\section*{Margin notes on the quarter-point element at a crack tip}

\paragraph{``Move the midside node to the quarter point.''}
Why a quarter? Let a straight element edge of length $L$ start at the crack tip. The distance from the tip is $r$, and the natural coordinate $s$ runs from $-1$ at the tip to $+1$ at the far end. Nodes 1, 2 and 3 sit at $s=-1,0,1$. Position and displacement share the quadratic shape functions
\begin{equation}
N_1=\frac{s(s-1)}{2},\qquad N_2=1-s^2,\qquad N_3=\frac{s(s+1)}{2}.
\label{shape}
\end{equation}
Put node 2 at $r=\beta L$. Then $r=L(\beta N_2+N_3)$, and
\begin{equation}
\frac{dr}{ds}=L\left[\frac12+(1-2\beta)s\right],\qquad
\left.\frac{dr}{ds}\right|_{s=-1}=\frac{L(4\beta-1)}{2}.
\label{jac}
\end{equation}
The slope of the map vanishes at the tip if and only if $\beta=1/4$. In that case
\begin{equation}
r=\frac{L(1+s)^2}{4},\qquad s=2\sqrt{\frac rL}-1 .
\label{map}
\end{equation}
The positive root is taken because $s\ge-1$.

\paragraph{``The displacement then contains a square root.''}
The shape functions are still polynomials in $s$. The root enters through the inverse map. Inserting (\ref{map}) into $u=N_1u_1+N_2u_2+N_3u_3$ gives
\begin{equation}
u=u_1+B\sqrt{\frac rL}+C\,\frac rL,
\label{disp}
\end{equation}
\begin{equation}
B=4u_2-3u_1-u_3,\qquad C=2u_1-4u_2+2u_3 .
\label{coef}
\end{equation}
For the displacement component along the edge, the normal strain along the edge is
\begin{equation}
\varepsilon=\frac{du}{dr}=\frac{B}{2\sqrt{Lr}}+\frac CL .
\label{strain}
\end{equation}
So the strain is the sum of an $r^{-1/2}$ term and a constant. The singular term is present when $B\ne0$. A rigid shift adds the same amount to all three nodal values and leaves $B$ unchanged, since $4-3-1=0$. A uniform strain, $u\propto r$, also gives $B=0$: its nodal values stand in the ratio $0:1/4:1$.

\paragraph{``The strain energy is finite.''}
Not for a bar. Along an isolated line, $\varepsilon^2$ contains $B^2/(4Lr)$, whose integral down to $r=0$ diverges logarithmically. Here the line is the edge of a plane element. If the strains around the tip are bounded by a constant times $r^{-1/2}$, the energy density is bounded by a constant times $1/r$. The area measure $r\,dr\,d\theta$ cancels that factor, and the energy is finite.

\paragraph{``$K$ follows from the nodal displacements.''}
This needs a crack field to compare with. Take a model SiO$_2$ film, free-standing, isotropic and linear elastic, in plane stress, with an assumed Young modulus $E=$ 70 GPa and an assumed Poisson ratio $\nu=$ 0.17. It carries an equibiaxial tension $\sigma=$ 100 MPa. A straight crack of length $2a$, with $a=$ 2 $\mu$m, passes through the full thickness. Its faces are free of traction, and the film is treated as an infinite plane.

On the line ahead of the crack, the Westergaard solution for this loading has equal normal stresses and no shear:
\begin{equation}
\sigma_{xx}=\sigma_{yy}=\sigma\,\frac{a+r}{\sqrt{2ar+r^2}} .
\label{west}
\end{equation}
The limit of $\sqrt{2\pi r}\,\sigma_{yy}$ at the tip is $K=\sigma\sqrt{\pi a}$. Hooke's law gives $\varepsilon_{xx}=(1-\nu)\sigma_{xx}/E$. Its integral from the tip is
\begin{equation}
u(r)=\frac{(1-\nu)\sigma}{E}\sqrt{2ar+r^2}.
\label{ulig}
\end{equation}
Near the tip the strain is $(1-\nu)K/(E\sqrt{2\pi r})$. Equating this to the singular term in (\ref{strain}) defines the value read from the element:
\begin{equation}
K_{\rm el}=\frac{E}{1-\nu}\sqrt{\frac{\pi}{2L}}\,(4u_2-3u_1-u_3).
\label{read}
\end{equation}

\paragraph{``The element reproduces the singularity.''}
The power is reproduced by construction. The coefficient depends on the nodal values. Suppose these are sampled from a field $u=A_1\rho+A_2\rho^2+A_3\rho^3$ with $\rho=\sqrt{r/L}$. Node 2 has $\rho=1/2$, so
\begin{equation}
B=4\left(\frac{A_1}{2}+\frac{A_2}{4}+\frac{A_3}{8}\right)-(A_1+A_2+A_3)=A_1-\frac{A_3}{2}.
\label{alias}
\end{equation}
The constant-strain term drops out. The $r^{3/2}$ term, which (\ref{disp}) cannot represent, leaks into $B$ with a negative sign.

With $\lambda=L/a$, expansion of (\ref{ulig}) gives $A_2=0$ and $A_3/A_1=\lambda/4$ for the first two nonzero terms. Sampling the full expression (\ref{ulig}) at the nodes gives
\begin{equation}
\frac{K_{\rm el}}{K}=q(\lambda)=2\sqrt{1+\frac{\lambda}{8}}-\sqrt{1+\frac{\lambda}{2}}
=1-\frac{\lambda}{8}+\frac{7\lambda^2}{256}+\dots
\label{ratio}
\end{equation}

\section*{A question of response}

The edge ahead of the crack has $L=$ 200 nm, and its nodal displacements are those of (\ref{ulig}). The plane solution has $K=$ 0.251 MPa\,$\sqrt{\rm m}$. The element reads $K_{\rm el}=$ 0.248 MPa\,$\sqrt{\rm m}$, which is 1.22\% low, with $B=$ 1.05 nm.

\emph{One item is changed at a time, starting from this state: (a) the element length is halved; (b) the crack length is doubled; (c) the modulus is doubled; (d) the midside node is misplaced; (e) the reading is taken on the crack face. Which way does the reading move, and by how much?}

\paragraph{(a) Half the element length.}
\emph{Reasoning.} The crack and its load are untouched, so $K$ stays. The coefficient $B$ is the square-root part of the displacement at $r=L$. It must fall by nearly $\sqrt2$, and the factor $L^{-1/2}$ in (\ref{read}) compensates. What remains is the leakage. Its leading part goes from $-\lambda/8$ to $-\lambda/16$, so the reading rises by about $\lambda/16$, or 0.625\%.

\emph{Calculation.} From (\ref{ratio}),
\begin{equation}
\frac{K_{\rm el}(L/2)}{K_{\rm el}(L)}=\frac{q(\lambda/2)}{q(\lambda)},\qquad
\frac{B(L/2)}{B(L)}=\frac{1}{\sqrt2}\,\frac{q(\lambda/2)}{q(\lambda)} .
\label{half}
\end{equation}
The reading rises by 0.613\%, while $B$ is multiplied by 0.711. A fall in $B$ under refinement is therefore no sign of a weaker singularity.

\paragraph{(b) Twice the crack length, same element.}
\emph{Reasoning.} $K$ grows as $\sqrt a$, so a factor $\sqrt2$ is expected. The ratio $\lambda$ is halved as well, which removes part of the low reading. The response must slightly exceed $\sqrt2$.

\emph{Calculation.} The factor is $\sqrt2\,q(\lambda/2)/q(\lambda)=$ 1.423, against $\sqrt2=$ 1.414. The excess is the same ratio as in (a), because $q$ depends on $L$ and $a$ through $L/a$ alone.

\paragraph{(c) Twice the modulus.}
The question is incomplete until it says what is held fixed. Poisson's ratio is kept in both cases.

\emph{Reasoning, fixed film stress.} Displacements scale as $\sigma/E$ and halve. The prefactor of (\ref{read}) doubles. The reading does not move.

\emph{Reasoning, fixed mismatch strain.} Let a rigid frame impose the elastic biaxial strain $e=(1-\nu)\sigma/E$ far from the crack, and let $u$ count the elastic part of the displacement. With $e$ fixed, $u$ and $B$ stay, while stress and $K$ double.

\emph{Calculation.} At fixed stress, $B$ becomes 0.524 nm and $K_{\rm el}$ is again 0.248 MPa\,$\sqrt{\rm m}$. At the fixed strain $e=$ 0.119\%, the stress becomes 200 MPa and $K_{\rm el}$ becomes 0.495 MPa\,$\sqrt{\rm m}$. The same nodal displacements thus belong to different values of $K$ when the moduli differ.

\paragraph{(d) A misplaced midside node.}
Let node 2 sit at $(1/4+\delta)L$ with $|\delta|=$ 0.01, while (\ref{read}) is still used.

\emph{Reasoning.} An outward node samples a larger displacement, so the reading rises. For small $\lambda$ the reading is proportional to $4\sqrt{1/4+\delta}-1$, which is $1+4\delta$ to first order in $\delta$. A shift by $\delta$ therefore changes the reading by about $4\delta$, here 4\%, with the sign of $\delta$.

The strain at the tip reacts differently. By (\ref{jac}) the slope of the map no longer vanishes there. Write $\eta=(1+s)/2$ and $\epsilon=4\delta$, with $0<|\epsilon|<1$. Then
\begin{equation}
\frac rL=\epsilon\eta+(1-\epsilon)\eta^2,\qquad
r+r_0=L(1-\epsilon)\left[\eta+\frac{\epsilon}{2(1-\epsilon)}\right]^2,
\label{shifted}
\end{equation}
\begin{equation}
r_0=\frac{L\epsilon^2}{4(1-\epsilon)} .
\label{rzero}
\end{equation}
The slope of the map vanishes at $r=-r_0$, on the far side of the tip, for either sign of $\delta$. For $\delta>0$ this point has $\eta<0$ and lies outside the element, so the tip strain is finite:
\begin{equation}
\varepsilon(0)=\frac{B}{4\delta L}.
\label{tip}
\end{equation}
For $\delta<0$ it has $\eta>0$. The element then runs backwards through the tip to $-r_0$ before it turns, and covers that stretch twice.

\emph{Calculation.} Outward, the reading rises by 4.09\%, the turning point is 0.0833 nm behind the tip, and the tip strain is 0.136. Inward, the reading falls by 4.17\%, and the element overlaps itself over 0.0769 nm. The reading responds to first order in $\delta$, the distance $r_0$ to second order.

At $\delta=1/4$ the node is back at the middle of the edge. Then $\epsilon=1$, the map is $r=L\eta$, and the strain is linear in $r$, with no singular term.

\paragraph{(e) The crack face instead of the line ahead.}
\emph{Reasoning.} On the upper face, the same plane solution gives the opening displacement, with $r$ now measured back from the tip:
\begin{equation}
v(r)=\frac{2\sigma}{E}\sqrt{2ar-r^2},\qquad 0\le r\le 2a .
\label{face}
\end{equation}
The minus sign under the root reverses $A_3/A_1$ to $-\lambda/4$. By (\ref{alias}) the leakage changes sign. The face must read high by about $\lambda/8$, where the line ahead reads low by the same leading amount.

\emph{Calculation.} Near the tip $v=(K/E)\sqrt{8r/\pi}$, so the reading on an edge of equal length $L$ is
\begin{equation}
K_{\rm face}=\frac E4\sqrt{\frac{2\pi}{L}}\,(4v_2-3v_1-v_3),\qquad
\frac{K_{\rm face}}{K}=q(-\lambda).
\label{kface}
\end{equation}
It is 1.28\% high. In the mean of the two readings the odd powers of $\lambda$ cancel, and the leading error is $7\lambda^2/256$. The mean is 0.0274\% high. The derivative $dv/dr$ is the slope of the face and not a normal strain, so (\ref{strain}) serves there as a displacement gradient.

Relative element length $\lambda=L/a$ is varied from 0 to 1 in the plot of the errors of both readings and of their mean, with the midside node held at the quarter point. The two errors start with opposite slopes, but the face reading departs from $K$ faster as the element grows. Their mean therefore stays closer to $K$ than either reading, though always on the high side.

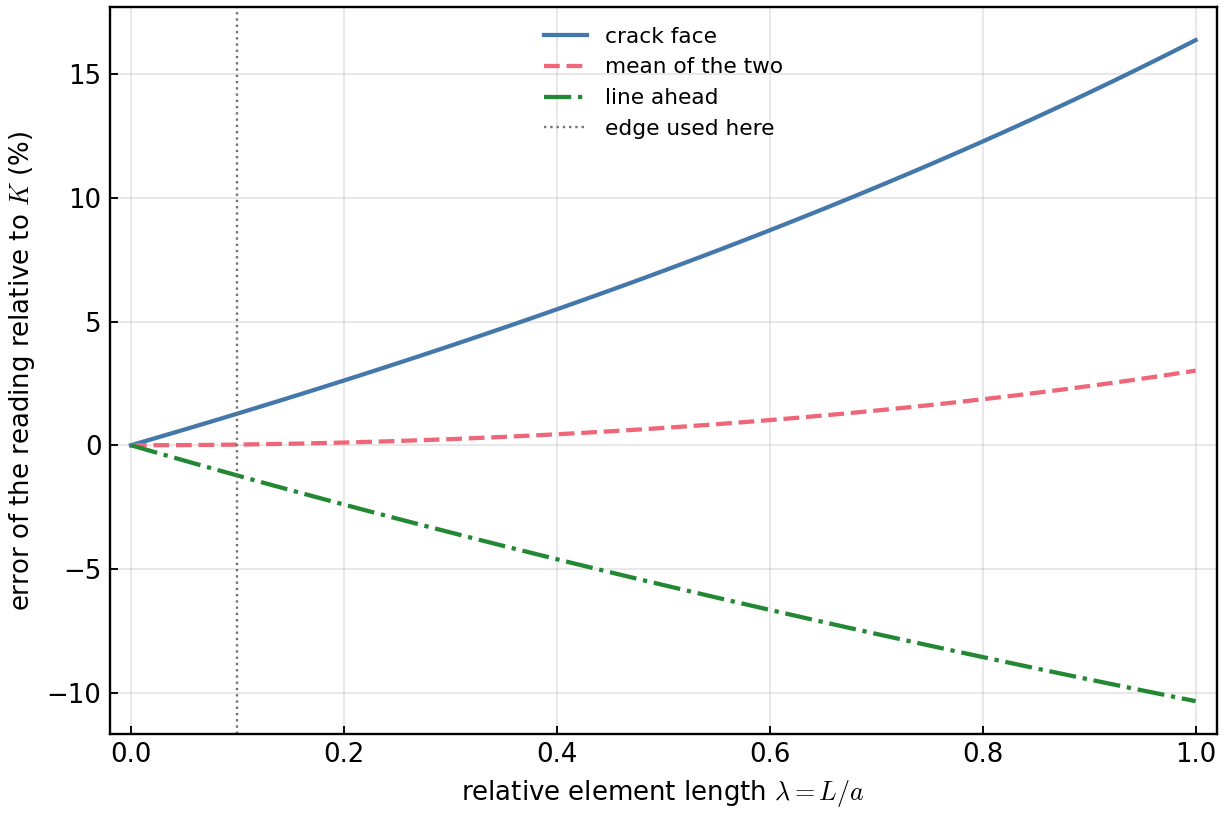

